INFERRING A CONTACT BARRIER FROM TWO TRANSMISSIONS
Margin comments on the WKB transmission of a gate-wrapped nanotube

The line under comment

For an electron of energy 0 < E < Φ and a barrier Φ exp(−x/λ), x ≥ 0,

  T = exp{ −(4λ√(2m)/ħ) [ √(Φ−E) − √E arctan √((Φ−E)/E) ] }.

Energies are counted from the channel band edge far from the contact. Φ is the barrier height at the contact, x = 0; λ is the screening length; m is the effective mass along the tube.

The problem

A model carbon nanotube with a wrapped gate has an assumed effective mass m = 0.1 mₑ. At one fixed gate voltage, the transmission of a single mode through one contact is read at three energies. The readings are made for this exercise and rounded as data are:

  E₁ = 0.05 eV   T₁ = 0.0089
  E₂ = 0.15 eV   T₂ = 0.199
  E₃ = 0.10 eV   T₃ = 0.060

Each T carries an independent relative standard error ρ = 3 %. Find Φ and λ from the first two readings, give their errors, and test the model on the third.

[1] At "a barrier Φ exp(−x/λ)": where does the exponential come from?

The premise is linear screening by the gate: the band edge U(x) obeys λ²U″ = U, with U(0) = Φ and U → 0 deep in the channel. The general solution is a sum of exp(−x/λ) and exp(x/λ). The second condition removes the growing term and the first sets the amplitude.

The wrapped gate is taken to make U the same all round the circumference. Angular momentum about the axis is then conserved, and each mode is a one-dimensional problem. The mode read here is assumed to have a parabolic band of mass m.

[2] At "4λ": where do the factors of two come from?

In the barrier the decay rate of the amplitude is κ = √(2m(U−E))/ħ. The convention here is T = exp(−2∫κ dx) with prefactor one; the 2 appears because a probability is the square of an amplitude. The integral runs from the contact to the turning point x = λ ln(Φ/E), where U = E.

Substitute u = √(U−E). Then U = u² + E and x = −λ ln[(u²+E)/Φ], so dx = −2λu du/(u²+E). With s = √(Φ−E),

  ∫√(U−E) dx = 2λ ∫₀ˢ u²/(u²+E) du = 2λ [ s − √E arctan(s/√E) ].

The second 2 is the one in dx. Together they make the 4.

[3] At "the bracket": what can the data determine?

Write S(Φ,E) for the bracket, K = 4λ√(2m)/ħ and y = −ln T. The line becomes

  y = K S(Φ,E).

The length and the mass enter through K alone, hence through λ√m. Transmissions at two different energies fix Φ and λ√m (comment 4), and λ follows once m is supplied. A mass four times as large would halve the inferred λ and leave Φ unchanged.

[4] Is there one answer?

Dividing two readings removes K:

  y₁/y₂ = S(Φ,E₁)/S(Φ,E₂),  E₁ < E₂.

To see how the right side varies, hold E fixed. From comment 2, ∂S/∂s = s²/(s²+E) = s²/Φ, while ∂s/∂Φ = 1/(2s). Hence ∂S/∂Φ = s/(2Φ), or

  Φ ∂ln S/∂Φ = h/2,  h = √(Φ−E)/S.

With t = √((Φ−E)/E), h = 1/(1 − arctan(t)/t). The quotient arctan(t)/t falls as t grows, because arctan t = ∫₀ᵗ dv/(1+v²) exceeds t/(1+t²). So h falls with t and rises with E, which gives h₁ < h₂. The logarithm of the ratio has slope (h₁−h₂)/(2Φ) < 0.

The ratio thus decreases steadily. It starts from infinity at Φ → E₂, where S(Φ,E₂) vanishes, and tends to 1 as Φ → ∞, where both brackets approach √Φ. Every measured y₁/y₂ > 1 has exactly one Φ.

[5] The numbers

The readings give y₁ = 4.72 and y₂ = 1.61, with ratio 2.92. Solving the ratio equation for Φ, then using λ = ħy₁/[4√(2m) S(Φ,E₁)], yields

  Φ = 0.300 eV,  λ = 3.00 nm.

The length rests on the assumed mass and belongs to the model tube.

[6] How do errors in T carry through?

To first order, δy = −δT/T, so ln y has standard error σᵢ = ρ/yᵢ. Varying ln y = ln K + ln S at fixed energies gives, for i = 1, 2,

  δln yᵢ = δln K + (hᵢ/2) δΦ/Φ.

Subtract the two equations to find δΦ, then eliminate it to find δK:

  δΦ/Φ = 2(δln y₂ − δln y₁)/(h₂−h₁)
  δln K = (h₂ δln y₁ − h₁ δln y₂)/(h₂−h₁).

At fixed m, δλ/λ = δln K; an error in the mass adds −δm/(2m). For independent readings and fixed m,

  σ(Φ)/Φ = 2√(σ₁²+σ₂²)/(h₂−h₁)
  σ(λ)/λ = √(h₂²σ₁² + h₁²σ₂²)/(h₂−h₁).

Here h₁ = 2.06 and h₂ = 4.67, so the standard errors are 4.5 meV in Φ and 0.056 nm in λ. If E₂ approaches E₁, h₂−h₁ tends to zero and both errors diverge.

[7] The two errors are linked

Multiplying the two expressions for δΦ/Φ and δln K and averaging gives the covariance

  −2(h₂σ₁² + h₁σ₂²)/(h₂−h₁)².

It is negative: a higher barrier is traded against a shorter one. The correlation coefficient is −0.946.

[8] What if the energies are off?

S contains energies to the power one half: S(cΦ,cE) = √c S(Φ,E). Differentiating at c = 1 gives Φ ∂ln S/∂Φ + E ∂ln S/∂E = 1/2, hence E ∂ln S/∂E = −(h−1)/2. An energy correction δEᵢ therefore enters the formulas of comment 6 by the replacement

  δln yᵢ → δln yᵢ + (hᵢ−1) δEᵢ/(2Eᵢ).

Suppose the band edge was misplaced and E₁ and E₂ must both be raised by 1 meV. To first order, the inferred Φ rises by 0.372 meV and λ by 0.028 nm.

[9] The third reading as a test

The inferred pair predicts T(E₃) = 0.0596. Its error must include the covariance of comment 7. Inserting δΦ and δK into δln y₃ = δln K + (h₃/2) δΦ/Φ does this at once:

  δln y₃ = w δln y₁ + (1−w) δln y₂,  w = (h₂−h₃)/(h₂−h₁).

With w = 0.607, the predicted ln T₃ has standard error y₃√(w²σ₁² + (1−w)²σ₂²) = 0.023, where y₃ is the predicted value. The reading adds its own ρ in quadrature, for a total of 0.038. The measured and predicted ln T₃ differ by 0.0074, which is less than this combined standard error. The third reading is consistent with the inferred barrier.

Φ is varied in the plot, and each curve gives the λ that reproduces one of the three readings, with the mass held at m = 0.1 mₑ. Every curve falls, since a higher barrier must be shorter to transmit the same fraction. The curves for E₁ and E₂ cross at the inferred Φ = 0.300 eV and λ = 3.00 nm, and the curve for E₃ passes close to that crossing.

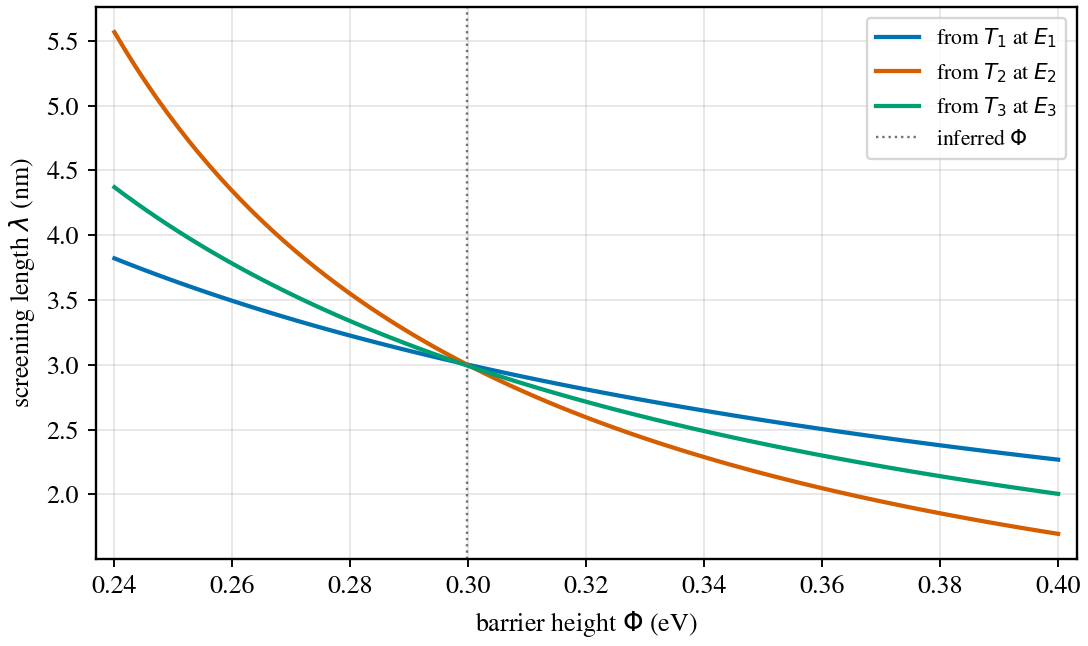

